How does the electric field diverge at the tip of a conducting cone?

I am modelling an etched tungsten field emitter as a conducting cone of half-angle 5°. Separating Laplace's equation gives me terms r^l P_l(cos θ), but for l = 0, 1, 2, … none of them has a field that diverges at the tip. Where does the singularity come from, and how does its power depend on the angle? What changes if the cone is a liquid held together by surface tension? I would like to see each step, and a number for the field on my emitter.

Answer

The degree of the Legendre function is fixed by the boundary condition on the cone, and it need not be an integer. For a cone of half-angle δ the potential near the vertex goes as r^ν P_ν(cos θ), where ν is the smallest positive root of P_ν(−cos δ) = 0. This root lies between 0 and 1, so the field diverges as r^(ν−1). For a needle ν ≈ 1/[2 ln(2/δ)], and for a liquid cone at rest ν = 1/2. These statements are derived below.

1. Premises and conventions

Use SI units and spherical coordinates with the origin at the vertex. The polar angle θ is measured from the half of the axis that points away from the metal. The metal fills θ ≥ θ₀ = π − δ, with 0 < δ < π/2, and the vacuum fills 0 ≤ θ < θ₀. Angles in formulas are in radians.

(a) The cone is a perfect conductor held at φ = 0.

(b) The field is static and there is no space charge, so E = −∇φ and ∇²φ = 0 in the vacuum.

(c) The electrodes are rotationally symmetric about the axis. The counter-electrode is at a potential V > 0 and lies outside some sphere r = R, and 0 < φ < V in the gap.

(d) The field energy inside r = R is finite.

2. Separation of variables

With rotational symmetry, Laplace's equation multiplied by r² reads

∂/∂r (r² ∂φ/∂r) + (1/sin θ) ∂/∂θ (sin θ ∂φ/∂θ) = 0.   (1)

Put φ = f(r)Θ(θ) and divide by fΘ. The first term then depends on r and the second on θ, so each is constant. Calling the first one λ gives

(r² f′)′ = λf,   (sin θ Θ′)′ + λ sin θ Θ = 0.   (2)

Θ must be regular on the axis θ = 0, and premise (a) requires Θ(θ₀) = 0. Multiply the angular equation by Θ and integrate by parts from 0 to θ₀. The boundary term sin θ ΘΘ′ vanishes at both ends, which leaves

λ = ∫ Θ′² sin θ dθ / ∫ Θ² sin θ dθ.   (3)

A nonzero function that vanishes at θ₀ is not constant, so λ > 0. We may therefore write λ = ν(ν + 1) with a unique ν > 0.

The angular problem is the rotationally symmetric eigenvalue problem of the Laplacian on a spherical cap with a fixed edge, and Sturm–Liouville theory applies to it. The allowed degrees form a discrete sequence ν₁ < ν₂ < …. The eigenfunctions are complete and orthogonal with weight sin θ, and the k-th has k − 1 zeros inside the interval. The first one minimises the quotient (3) among functions that vanish at θ₀.

In the radial equation, f = r^μ gives μ(μ + 1) = ν(ν + 1), so μ = ν or μ = −ν − 1. The field of such a term scales as r^(μ−1), and its energy near the vertex is proportional to

∫ r^(2μ−2) r² dr = ∫ r^(2μ) dr.

This converges at r = 0 if μ > −1/2 and diverges otherwise. The energies of different eigenfunctions add, because the same integration by parts shows that their derivatives are orthogonal too. Premise (d) therefore removes each term r^(−ν−1) and keeps r^ν.

3. The Legendre function of arbitrary degree

Change to the variable s = sin²(θ/2). Then ds/dθ = (sin θ)/2 and sin²θ = 4s(1 − s), and the angular equation becomes

d/ds [s(1 − s) dΘ/ds] + ν(ν + 1)Θ = 0.   (4)

Insert Θ = Σ cₙsⁿ with c₀ = 1. The coefficient of sⁿ gives (n + 1)²cₙ₊₁ = [n(n + 1) − ν(ν + 1)]cₙ, which factorises as

cₙ₊₁ = cₙ (n − ν)(n + ν + 1)/(n + 1)².   (5)

The ratio of successive coefficients tends to 1, so the series converges for s < 1. It is the hypergeometric series that defines the Legendre function of degree ν. The Wronskian of two independent solutions of (4) is proportional to 1/[s(1 − s)], so a second solution diverges as ln s on the axis and is excluded.

To solve (5), pair each factor k − ν with the factor k + ν of the preceding step. The result is

P_ν(cos θ) = ₂F₁(−ν, ν + 1; 1; s) = 1 − ν Σ bₙsⁿ/n,   (6)

bₙ = (1 + ν/n) Π (1 − ν²/k²).   (7)

From here on, sums containing bₙ run over n ≥ 1. The product runs over k = 1, …, n − 1 and equals 1 for n = 1.

For integer ν the product vanishes once n > ν, and (6) is a Legendre polynomial. For other ν, Euler's product for the sine shows that bₙ tends to the nonzero limit sin(πν)/(πν). The series then diverges like Σ sⁿ/n at s = 1, that is, at θ = π. A problem whose field region contains the whole polar axis must reject these functions, and this is the origin of the integer l in the question. Here the half-axis θ = π is inside the metal, so they are admissible. The condition that selects the degree is instead

P_ν(cos(π − δ)) = P_ν(−cos δ) = 0.   (8)

4. One root lies below 1

For a flat surface, δ = π/2, the eigenfunction without interior zeros is P₁ = cos θ, so ν₁ = 1. Now reduce δ, which lengthens the interval. The old eigenfunction, continued by zero, is an admissible trial function on the longer interval and has the same quotient (3). It is not the new minimiser, since a solution of (2) that vanishes on a subinterval vanishes identically. Hence ν₁ falls strictly as the cone gets sharper, and

0 < ν₁ < 1 for 0 < δ < π/2.

To locate the other roots, take any ν with 0 < ν < 1. Each factor of the product in (7) then lies between 0 and 1. The finite product is thus at most 1 and exceeds the infinite one, so

sin(πν)/(πν) < bₙ ≤ 1 + ν/n.   (9)

All bₙ are positive, and by (6) P_ν(cos θ) falls monotonically from 1 to −∞ as θ goes from 0 to π. It has a single zero, and so does P₁ = cos θ. An eigenfunction with k ≥ 2 needs at least two zeros, one inside the interval and one at θ₀. Therefore νₖ > 1 for all k ≥ 2.

5. The singular field

By completeness, the potential for r < R is

φ = Σ Aₖ r^(νₖ) P_νₖ(cos θ),   k = 1, 2, ….   (10)

The field of the k-th term scales as r^(νₖ−1). By section 4 it diverges at the vertex for k = 1 and tends to zero for k ≥ 2. From now on write ν = ν₁ and A = A₁.

The singular term is present under our premises. Orthogonality on the sphere r = R gives

A R^ν = ∫ φ(R, θ) P_ν sin θ dθ / ∫ P_ν² sin θ dθ,

with both integrals from 0 to θ₀. Both φ and P_ν are positive inside this interval, so A > 0. The counter-electrode sets the amplitude A, while the exponent is fixed by δ through (8).

Relative to the first term, the later terms of (10) carry factors (r/R)^(νₖ−ν), which vanish as r → 0. The field near the vertex is therefore

E_r = −νA r^(ν−1) P_ν(cos θ),
E_θ = −A r^(ν−1) dP_ν(cos θ)/dθ.   (11)

On the cone E_r vanishes by (8). Define G as the value of −dP_ν(cos θ)/dθ at θ₀. The unit normal out of the metal points towards decreasing θ, so the surface field and the surface charge density are

|E| = AG r^(ν−1),   σ = −ε₀AG r^(ν−1).   (12)

To find G, differentiate (6) term by term. At θ₀ we have s = cos²(δ/2) and ds/dθ = (sin δ)/2, so

G = (ν/2) sin δ Σ bₙsⁿ⁻¹
  = ½ ν(ν + 1) sin δ · ₂F₁(1 − ν, ν + 2; 2; cos²(δ/2)).   (13)

G is positive because the bₙ are. The tip is thus negatively charged, and the force on an electron at its surface points into the vacuum.

The area element of the cone is 2πr sin δ dr. The charge that (12) places within a distance r of the vertex is then

Q(r) = −2πε₀AG sin δ · r^(ν+1)/(ν + 1).

It tends to zero with r, so the diverging field involves no point charge at the vertex.

6. The needle limit

At θ₀ the series (6) turns condition (8) into

1 = ν Σ bₙsⁿ/n,   s = cos²(δ/2).   (14)

Define L = −ln sin(δ/2), so that L = ln(2/δ) + O(δ²). Then Σ sⁿ/n = −ln(1 − s) = 2L, and Σ sⁿ/n² < Σ 1/n² = π²/6. Inserting the two bounds (9) into (14) gives

(2L/π) sin(πν) < 1 < 2Lν + π²ν²/6.

As δ → 0, L grows without bound, and the left inequality forces sin(πν) → 0. Since ν is below 1 and falls as the cone sharpens, this means ν → 0. Rearranged, the two inequalities read

1 − π²ν²/6 < 2Lν < πν/sin(πν).   (15)

Both outer expressions tend to 1. Hence 2Lν → 1, and for a needle

ν ≈ 1/[2 ln(2/δ)].   (16)

The field exponent ν − 1 approaches −1 as the needle gets thinner, with a difference that shrinks as the inverse of a logarithm.

The next term follows from the logarithmic connection formula, which expands a hypergeometric function about s = 1 when its third parameter equals the sum of the first two. That is the case in (6). For 0 < ν ≤ 1/2 and small δ the formula gives

P_ν(−cos δ) = cos(πν) + [sin(πν)/π] · [2ψ(1 + ν) + 2γ_E − 2L + O(δ²L)],   (17)

where ψ is the digamma function and γ_E is Euler's constant. Setting this to zero and dividing by sin(πν)/π yields

2L = π cot(πν) + 2ψ(1 + ν) + 2γ_E + O(δ²L).

In terms of the Riemann zeta function, the expansions for small ν are

π cot(πν) = 1/ν − 2ζ(2)ν − 2ζ(4)ν³ + O(ν⁵),
2ψ(1 + ν) + 2γ_E = 2ζ(2)ν − 2ζ(3)ν² + 2ζ(4)ν³ + O(ν⁴).

The terms in ν and ν³ cancel in the sum. The remainder δ²L is of order L·exp(−2L) and falls faster than any power of 1/L. We are left with

1/ν = 2L + 2ζ(3)ν² + O(ν⁴).

Putting ν = 1/(2L) into the correction term and inverting gives

ν = 1/(2L) − ζ(3)/(8L⁴) + O(L⁻⁶).   (18)

The relative error of (16) is thus of order L⁻³, and for a sufficiently thin needle (16) lies above the true root.

7. A liquid cone: Taylor's angle

For this section add the premises that the conductor is a liquid at rest, that its surface tension γ is constant, and that there is no gravity. Its pressure p, measured relative to the vacuum, is then uniform. The field pulls outward on the surface with the Maxwell stress ε₀|E|²/2. The Young–Laplace condition is

p + ε₀|E|²/2 = γκ,

where κ is the sum of the two principal curvatures.

Along a straight generator of the cone the curvature is zero. The circle around the axis has radius r sin δ, and its inward radius makes the angle δ with the inward surface normal. By Meusnier's theorem the second principal curvature is cos δ/(r sin δ), so κ = (cot δ)/r. Insert the leading field (12) and multiply the balance by r:

pr + ½ ε₀A²G² r^(2ν−1) = γ cot δ.   (19)

Let r → 0. The first term vanishes, and the right side is a positive constant. The electric term grows without bound if ν < 1/2 and tends to zero if ν > 1/2. A balance at the vertex therefore requires

ν = 1/2.

Equation (8) now determines the angle. By section 4 the function of degree 1/2 has a single zero, so there is one such angle.

That function can be written with the complete elliptic integrals K(m) and ℰ(m) of the first and second kind, where the parameter m is the square of the modulus. Their series over n ≥ 0 are

(2/π)K(m) = Σ qₙmⁿ,   (2/π)ℰ(m) = Σ qₙmⁿ/(1 − 2n),

with qₙ = [(2n)!/(4ⁿ n!²)]². Since qₙ₊₁/qₙ = (2n + 1)²/(2n + 2)², the recurrence (5) at ν = 1/2 is solved by

cₙ = qₙ(1 + 2n)/(1 − 2n) = qₙ[2/(1 − 2n) − 1].

Summing the series gives

P_½(cos θ) = (2/π)[2ℰ(m) − K(m)],   m = sin²(θ/2).   (20)

The zero is where K = 2ℰ. This happens at m = 0.82611, where K = 2.3210. On the cone m = cos²(δ/2), so the half-angle is

δ_T = 2 arccos √m = 49.3°.   (21)

This is Taylor's angle.

How does the exponent change between a needle and a flat surface? The plot shows the smallest root ν of (8) against the half-angle δ: it rises steadily, passes through 1/2 at δ_T = 49.3°, and reaches 1 for the plane, where the field r^(ν−1) no longer diverges. The needle formula (16) follows the root closely for cones as sharp as the 5° emitter, but lies increasingly above it as the cone widens.

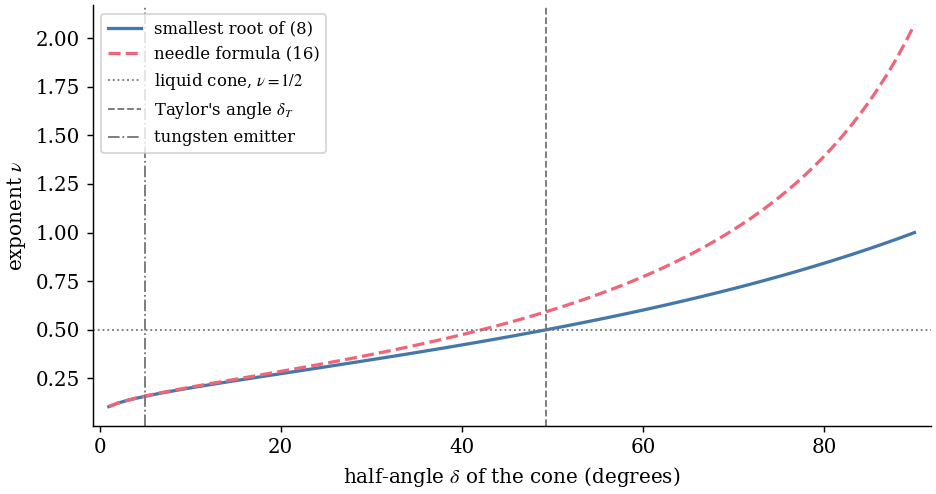

The balance also fixes the amplitude. The derivatives of the elliptic integrals are

dℰ/dm = (ℰ − K)/(2m),   dK/dm = [ℰ − (1 − m)K]/[2m(1 − m)].

At ℰ = K/2 they give d(2ℰ − K)/dm = −K/[4m(1 − m)] = −K/sin²δ_T. Multiplying by 2/π and by dm/dθ = (sin δ_T)/2 yields G = K/(π sin δ_T). The limit r → 0 of (19) is ε₀A²G²/2 = γ cot δ_T, and so

A = (π/K) √(γ sin(2δ_T)/ε₀) = 1.35 √(γ/ε₀).   (22)

If the potential consists of this one term and p = 0, the balance (19) holds at every r.

8. Relating the amplitude to the voltage, and rounding the tip

Return to a solid cone of any half-angle below π/2. To give the emitter a finite tip radius, add a conducting ball of radius a centred on the vertex. The origin is now inside the metal, so the energy argument no longer excludes r^(−ν−1). Both radial solutions can be combined into

φ = A [r^ν − a^(2ν+1) r^(−ν−1)] P_ν(cos θ).   (23)

This solves (1). It vanishes on the cone by (8), and on the ball because the bracket is zero at r = a.

The bracket increases monotonically from 0 to ∞ for r ≥ a. Each direction θ < θ₀ therefore meets the surface φ = V once. Choose this surface as the shape of the counter-electrode, and let it cross the axis at r = d. Then (23) meets the boundary conditions on both electrodes. Since P_ν(1) = 1, the condition on the axis gives

A = V d^(−ν) / [1 − (a/d)^(2ν+1)].   (24)

At the apex, r = a and θ = 0, the field is radial. The derivative of the bracket there is νa^(ν−1) + (ν + 1)a^(ν−1), so

|E_apex| = (2ν + 1)A a^(ν−1) = (2ν + 1)(V/d)(d/a)^(1−ν) / [1 − (a/d)^(2ν+1)].   (25)

On the conical shank the field is in the θ direction, and differentiating (23) gives

|E_shank| = AG r^(ν−1) [1 − (a/r)^(2ν+1)].   (26)

The ball thus lowers the shank field below the power law (12) by the fraction (a/r)^(2ν+1). The singular exponent reappears in (25): at fixed V and d, the apex field grows as a^(ν−1) when a → 0.

9. Numbers for the emitter

Model the etched tungsten emitter by the geometry of section 8 with δ = 5°. Take an assumed tip radius a = 50 nm, an assumed distance d = 1 mm and an assumed voltage V = 1000 V. Tungsten enters as the perfect conductor of premise (a), and the fields below are those of this model.

Solving (8) with the function (6) gives

ν = 0.1581,

and the next root is ν₂ = 1.212, above 1 as section 4 requires. The needle formula (16) gives 0.1596, which is too large by 0.95 %. With L = 3.132, the two terms of (18) give 0.15807, which differs from the root by 0.048 %.

The singular field therefore varies as 1/r^0.842, and it rises by a factor of 6.95 for each tenfold reduction of r. Equation (13) gives G = 3.48. With the amplitude (24), the surface fields on the shank are:

At r = 100 nm: 8.12 V/nm from the power law (12), and 4.86 V/nm from (26).
At r = 1000 nm: 1.17 V/nm from the power law (12), and 1.15 V/nm from (26).
At r = 10000 nm: 0.168 V/nm from the power law (12), and 0.168 V/nm from (26).

At the apex, (25) gives

|E_apex| = 5.50 V/nm,

which is 5500 times the field V/d = 1.00 × 10⁶ V/m of a parallel-plate gap with the same voltage and spacing d.